HOW THE LOWEST TDHF TRIPLET OF STRETCHED H₂ RESPONDS TO CHANGES

1. The question

Take H₂ with its nuclei fixed a distance R apart and one 1s Slater function of assumed exponent ζ on each atom. The electron repulsion is multiplied by a factor λ, with λ = 1 for the Coulomb law. Time-dependent Hartree–Fock (TDHF) theory, linearised about the restricted determinant with both electrons in the bonding orbital, gives a triplet frequency ω. Does ω rise or fall, and by how much, when we

• lengthen the bond,
• strengthen the repulsion,
• contract the basis functions,
• couple the spins to a singlet instead,
• drop the coupling between excitations and de-excitations?

Each change starts from the reference point R = 2 bohr, λ = 1 and the assumed value ζ = 1 bohr⁻¹, so every number below belongs to this model. Formulas are in atomic units, with lengths in bohr and energies in hartree (Eh). Since ħ = 1, frequencies are energies, and we quote them in eV. Orbitals are real, and (pq|rs) is the Coulomb energy between the distributions pq and rs, including the factor λ.

2. Stability and real frequencies

Let i, j label the occupied and a, b the empty canonical spin orbitals of a Hartree–Fock solution, with orbital energies ε. Define the real symmetric matrices

  A(ai,bj) = (ε_a − ε_i) δ_ab δ_ij + (ai|jb) − (ab|ji),
  B(ai,bj) = (ai|bj) − (aj|bi).   (1)

By Thouless' theorem, neighbouring determinants are obtained by mixing small amplitudes of the empty orbitals into the occupied ones. Collect the real parts of these amplitudes in a vector x and the imaginary parts in y. The first-order change of the energy vanishes by Brillouin's theorem, and the second-order change is

  δE = xᵀ(A + B)x + yᵀ(A − B)y.

The block matrix M with rows (A, B) and (B, A) has the eigenvalues of A + B together with those of A − B. We call the determinant stable when M is positive definite. The same matrix governs the linearised TDHF motion:

  ηMZ = ωZ,  η = diag(1, −1),  Z = (X, Y),   (2)

where X holds the excitation amplitudes and Y the de-excitation amplitudes. Three consequences make up the Thouless relation.

(a) Stability gives real pairs. If M is positive definite, ηM is similar to the real symmetric, nonsingular matrix M^(1/2) η M^(1/2), so every ω is real and nonzero. Exchanging X and Y turns a solution with ω into one with −ω.

(b) Negative curvatures count imaginary pairs. Adding and subtracting the two rows of (2) gives

  (A + B)(X + Y) = ω(X − Y),
  (A − B)(X − Y) = ω(X + Y).

With F = X + Y it follows that

  (A − B)(A + B)F = ω²F.   (3)

If A − B is positive definite, the values of ω² are therefore the eigenvalues of the symmetric matrix (A − B)^(1/2) (A + B) (A − B)^(1/2). This matrix is congruent to A + B. By Sylvester's law of inertia, the number of imaginary pairs ±iΓ equals the number of negative eigenvalues of A + B. One member of each such pair grows exponentially in time at the rate Γ.

(c) The frequency vanishes as a square root. Let the matrices depend smoothly on a parameter, and let a simple eigenvalue p of A + B, with unit eigenvector e, cross zero with nonzero slope while A − B stays positive definite. Write (3) as (A + B)F = ω²(A − B)⁻¹F. At the threshold F = e and ω = 0, and first-order perturbation theory gives

  ω² = p / [eᵀ(A − B)⁻¹e],   (4)

up to terms of second order in the distance to the threshold. Since p is linear in that distance, ω goes as its square root.

3. The two-orbital problem

The atomic functions χ₁ and χ₂, with overlap S, form the orbitals

  g = (χ₁ + χ₂)/√(2 + 2S),  u = (χ₁ − χ₂)/√(2 − 2S).

They have opposite parity, so the Fock operator of the determinant g↑g↓ does not mix them. That determinant is thus a Hartree–Fock solution for every R, ζ and λ. Let h_g and h_u be the one-electron energies (kinetic energy plus nuclear attraction), and put

  Δh = h_u − h_g,  J_gg = (gg|gg),  J_gu = (gg|uu),  K = (gu|gu).

K is the Coulomb self-energy of the distribution gu and is positive. The orbital energies are ε_g = h_g + J_gg and ε_u = h_u + 2J_gu − K.

We work in the block of the two rotations g↑ → u↑ and g↓ → u↓, which conservation of the spin projection separates from the spin-flip rotations. All statements about stability and all counts of roots refer to this block. By (1), both diagonal elements of A equal

  D = Δh + J_gu − J_gg,

the diagonal elements of B vanish, and the off-diagonal elements of A and of B equal K. Hence A − B is D times the unit matrix, and A + B has the eigenvalues D + 2·K and D − 2·K. The first belongs to equal amplitudes for the two spins, the singlet, and the second to opposite amplitudes, the triplet.

For the triplet the matrices reduce to the numbers A_T = D − K and B_T = −K, and (3) becomes

  ω² = DP,  P = D − 2·K.   (5)

P is the curvature of the energy along a definite path. Giving one electron the orbital g cos θ + u sin θ and the other g cos θ − u sin θ changes the energy by 2Pθ² to second order. This rotation moves the two spins towards opposite atoms. With D > 0, the triplet frequency is therefore imaginary when, and only when, this separation of the spins lowers the energy in second order.

4. Integrals and reference values

Take χ = (ζ³/π)^(1/2) exp(−ζr) and put w = ζR. With r₁ and r₂ the distances to the two nuclei, the attraction integrals are ⟨χ₁|1/r₁|χ₁⟩ = ζ, ⟨χ₁|1/r₂|χ₁⟩ = ζf₁ and ⟨χ₁|1/r₁|χ₂⟩ = ζf₂. The diagonal kinetic integral is ζ²/2 and the off-diagonal one is ζ²(f₂ − S/2). The repulsion integrals (11|11), (11|22), (11|12) and (12|12) are λζ times U, V, L and Q. The closed forms, the last being Sugiura's, are

  S = exp(−w)(1 + w + w²/3),
  f₁ = 1/w − exp(−2w)(1 + 1/w),
  f₂ = exp(−w)(1 + w),
  U = 5/8,
  V = 1/w − exp(−2w)(1/w + 11/8 + 3w/4 + w²/6),
  L = exp(−w)[w + 1/8 + 5/(16w)] − exp(−3w)[1/8 + 5/(16w)],
  Q = (1/5) exp(−2w)(25/8 − 23w/4 − 3w² − w³/3)
      + [6/(5w)] [S²(γ + ln w) − S₋² E₁(4w) + 2SS₋ E₁(2w)].

Here S₋ is S with w replaced by −w, γ is Euler's constant and E₁ is the exponential integral. Transforming to g and u gives

  Δh = T + ζv,  T = ζ²t,
  t = 2(S − f₂)/(1 − S²) = (2/3) w² exp(−w)/(1 − S²),
  v = 2[2f₂ − S(1 + f₁)]/(1 − S²),
  J_gg = λζ(U + V + 4L + 2Q)/[2(1 + S)²],
  J_gu = λζ(U + V − 2Q)/[2(1 − S²)],
  K = λζ(U − V)/[2(1 − S²)].   (6)

T is the kinetic part of the gap between g and u. At the reference point these formulas give

  T = 0.550 Eh,  Δh = 0.393 Eh,  D = 0.386 Eh,
  K = 0.152 Eh,  A_T = 0.235 Eh,  P = 0.0831 Eh.

D and P are both positive, so the determinant is stable, and the triplet lies at ω = 4.88 eV.

5. A rule for predictions

Differentiating (5) gives, for any small change at a stable point,

  δω/ω = (A_T/ω²) δD − δK/P.   (7)

Both coefficients are positive: widening the gap D raises the triplet, and increasing the exchange integral K lowers it. At the reference point A_T/ω² = 7.31 per Eh and 1/P = 12.0 per Eh. Both diverge as P goes to zero at positive D.

For a parameter q we define the sensitivity s_q = ∂ ln ω/∂ ln q, with the other parameters fixed. To first order it is the percentage change of ω for each percent of change in q.

6. First change: a longer bond

Reasoning. For an estimate, keep the change of the kinetic gap T and hold the other terms fixed. From (6), with S′ = dS/dw = −w(1 + w) exp(−w)/3,

  ∂ ln T/∂ ln R = 2 − w + 2wSS′/(1 − S²).

At the reference point the first two terms cancel. The third is negative because the overlap falls with distance, and its value is −0.968. The gap closes, so ω should fall, and (7) predicts

  s_R ≈ (A_T/ω²) T ∂ ln T/∂ ln R = −3.89.

A threshold must also exist. As R → ∞, every two-centre integral vanishes, so D → 0 and K → 5λζ/16. Then P tends to −5λζ/8, and being positive at the reference point it has to cross zero at some longer distance R_c. If D is positive there and the crossing has nonzero slope, (4) predicts

  ω ≈ c √(R_c − R),  c² = −D ∂P/∂R at R_c.   (8)

Cutting the distance to the threshold to a quarter should then halve ω.

Calculation. The full derivatives at the reference point are R ∂D/∂R = −0.554 Eh and R ∂K/∂R = 0.0412 Eh, which give s_R = −4.55. The kinetic estimate supplies more than four fifths of this, and most of the remainder comes from the growth of K. Lengthening the bond by 2% moves the triplet to 4.43 eV.

Solving P = 0 gives R_c = 2.287 bohr. There D = 0.315 Eh is positive and ∂P/∂R = −0.264 Eh/bohr, so c = 7.85 eV/√bohr. The table compares (8) with the full formula (5) at a distance Δ on either side of the threshold. On the long side P < 0 < D, and the frequencies are ±iΓ.

  Δ (bohr) | c√Δ (eV) | ω at R_c − Δ (eV) | Γ at R_c + Δ (eV)
  0.16 | 3.14 | 3.41 | 2.90
  0.04 | 1.57 | 1.60 | 1.54
  0.01 | 0.785 | 0.789 | 0.781

In the last row the square-root law holds to better than one percent on both sides. It implies that s_R diverges as −R/[2(R_c − R)] when the threshold is approached from the stable side.

The squared triplet frequency ω² = DP is plotted against R at λ = 1 and ζ = 1 bohr⁻¹, together with the straight line c²(R_c − R) that follows from (8). It crosses zero with nonzero slope at R_c = 2.287 bohr, and at longer distances it is negative and equals −Γ². The line is tangent to the curve at R_c and lies below it on both sides, so away from the threshold the square-root law underestimates ω and overestimates Γ.

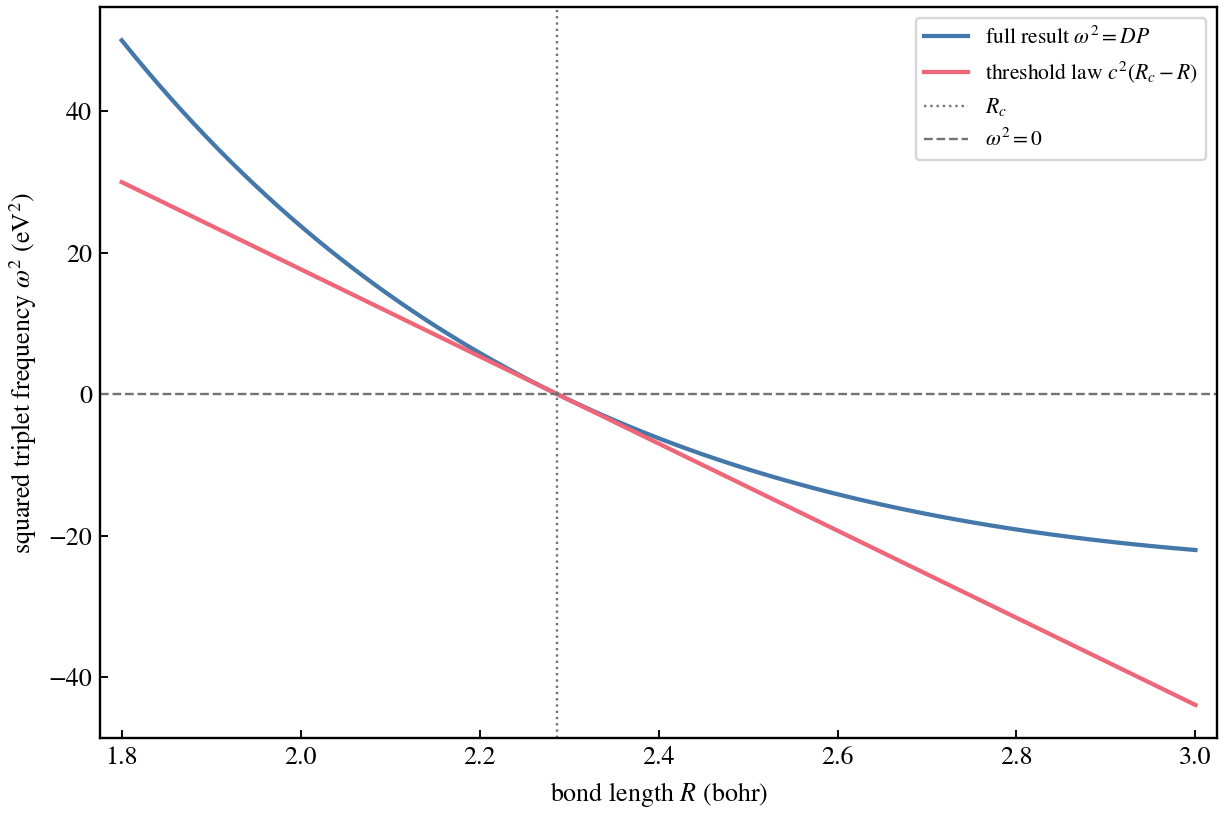

7. Second change: stronger repulsion

Reasoning. Symmetry fixes the orbitals, so λ leaves Δh unchanged, while K grows in proportion to λ. The repulsion enters D through J_gu − J_gg, a difference of two integrals with the same limit at large R. For an estimate, hold D fixed. The triplet should then fall, and (7) predicts

  s_λ ≈ −K/P = −1.83.

In the same estimate P reaches zero when λ has grown to D/(2·K) = 1.274, with D and K taken at the reference point. Stronger repulsion should thus make the determinant unstable without any stretching.

Calculation. Let K₀ and d₀ be the values of K and J_gu − J_gg at the reference point. Then (5) gives the whole dependence on λ:

  ω² = (Δh + λd₀) [Δh − λ(2·K₀ − d₀)].

The value d₀ = −0.00648 Eh is less than a twentieth of K₀ in magnitude. Including it gives s_λ = −1.87, and an increase of λ by 2% moves the triplet to 4.69 eV. The second factor vanishes at

  λ_c = Δh/(2·K₀ − d₀) = 1.268,

where the first is still positive. The second factor is linear in λ, so ω vanishes as √(λ_c − λ), as (4) requires.

The threshold length responds too. Since P − Δh is proportional to λ, we have λ ∂P/∂λ = −Δh wherever P = 0. Differentiating the condition P = 0 then gives

  ∂ ln R_c/∂ ln λ = Δh/(R ∂P/∂R) = −0.530,

with the right side evaluated at R_c. For the 2% increase this predicts a change of R_c by -1.06%. Solving P = 0 again gives -1.05%.

8. Third change: tighter basis functions

Reasoning. Raise ζ by a small fraction ξ at fixed R, and split the change into two steps.

First stretch the bond by the fraction ξ at fixed ζ. This brings w to its final value and changes ln ω by s_R ξ.

Then shrink the bond and the orbitals together at fixed w, until R is back at its starting value. By (6), every Coulomb term grows by the fraction ξ and the kinetic gap by 2ξ, so δK = Kξ and δD = (D + T)ξ. Scaling D and K by a common factor scales ω by that factor, which contributes ξ to δω/ω. The extra Tξ contributes through (7). Adding the two steps gives

  s_ζ = s_R + 1 + A_T T/ω².   (9)

The loss of overlap lowers the triplet and the compression raises it. At the reference point the two contributions are −4.55 and +5.02. We predict a rise, with s_ζ = 0.477, less than a fifth of the magnitude of s_R.

The same two steps applied to P give ζ ∂P/∂ζ = R ∂P/∂R + P + T. Differentiating the condition P = 0 therefore yields

  ∂ ln R_c/∂ ln ζ = −1 − T/(R ∂P/∂R).

At R_c we have T = 0.479 Eh and R ∂P/∂R = −0.603 Eh, so this derivative is −0.205. Contraction moves the threshold to a shorter bond. Just below R_c it must then drive ω down towards zero, and so s_ζ has to change sign between the reference point and the threshold.

Calculation. Differentiating (5) directly with the integrals (6) gives s_ζ = 0.477, in agreement with (9). Raising ζ by 2% moves the triplet up to 4.92 eV at the reference length. It changes R_c by -0.41%, against the first-order prediction of -0.41%.

The sensitivity s_ζ passes through zero at R = 2.10 bohr. At R = 2.2 bohr, between this point and the threshold, the same contraction lowers the triplet from 2.42 eV to 2.34 eV.

9. Fourth change: singlet in place of triplet

Reasoning. The singlet has the same value D of A − B, but its value of A + B is D + 2·K. Its frequency ω_S follows from (5) by reversing the sign of K:

  ω_S² = D(D + 2·K),  ω_S/ω = √[(D + 2·K)/P].

The singlet should lie higher, by a factor of 2.88 at the reference point. Because K is positive, ω_S is real wherever D > 0, including the triplet threshold. There K = D/2, so ω_S = D√2.

Reversing the sign of K in (7) gives

  δω_S/ω_S = [(D + K)/ω_S²] δD + δK/(D + 2·K).

The denominators no longer contain P. With the same estimates as before, the singlet should respond to stretching more weakly than the triplet, with a sensitivity of −1.07. It should respond to the repulsion with the opposite sign, with a sensitivity of K/(D + 2·K) = +0.220.

Calculation. The four roots of (2) at the reference point are ±4.88 eV and ±14.0 eV. The full sensitivities of the singlet are −1.06 for R and +0.207 for λ. At R_c, where the triplet frequency vanishes, the singlet lies at 12.1 eV.

At R = 3 bohr, beyond the threshold, D = 0.194 Eh is still positive, and A + B has the eigenvalues −0.153 Eh and 0.541 Eh. One negative eigenvalue requires one imaginary pair. The roots are indeed a triplet pair ±iΓ with Γ = 4.69 eV and a real singlet pair ±8.82 eV.

10. Fifth change: dropping B

Reasoning. Replace B by μB in (2), with μ between 0 and 1. The value μ = 0 is the Tamm–Dancoff approximation. For the triplet, the two factors in (3) become A_T + μK and A_T − μK, so

  ω(μ)² = A_T² − μ²K².

Reducing μ raises the frequency, which reaches A_T at μ = 0. The total rise from the TDHF value ω is

  A_T − ω = K²/(A_T + ω).

At a stable point 0 < ω < A_T, so the rise lies between K²/(2A_T) and K²/A_T. At the reference point these bounds are 1.33 eV and 2.67 eV. At R_c, where A_T = K and ω = 0, the rise reaches the upper bound. The Tamm–Dancoff root should therefore still be positive at the threshold, and it should not vanish until D has fallen from twice K to K.

Calculation. At the reference point the Tamm–Dancoff triplet lies at 6.39 eV, a rise of 1.51 eV. At R_c it lies at 4.29 eV. It crosses zero at R_A = 3.14 bohr, with the slope −3.82 eV/bohr. At R = 3 bohr, between R_c and R_A, it equals 0.550 eV although P is negative. A positive Tamm–Dancoff root thus does not establish stability.

The zero at R_A is linear, without a square root. For μ = 0 both factors in (3) equal A_T and vanish together, so the premise of (4) that A − B stays positive definite is not met. Just beyond R_A the triplet block of the modified M is negative definite, yet its frequencies ±A_T are real. Real frequencies alone therefore do not imply a positive definite M. By consequence (b), real nonzero frequencies together with a positive definite A − B do imply it.

11. The answers side by side

The table gives the percentage change of the triplet frequency when one parameter is raised by 2% from the reference point.

  Parameter | By reasoning | Full first derivative | Recomputed from (5)
  R | -7.79 | -9.09 | -9.17
  λ | -3.65 | -3.75 | -3.82
  ζ | +0.95 | +0.95 | +0.90

Of these three parameters, the bond length has the largest effect at the reference point and the exponent the smallest. The two discrete changes both raise the frequency: passing to the singlet multiplies it by 2.88, and dropping B multiplies it by 1.31.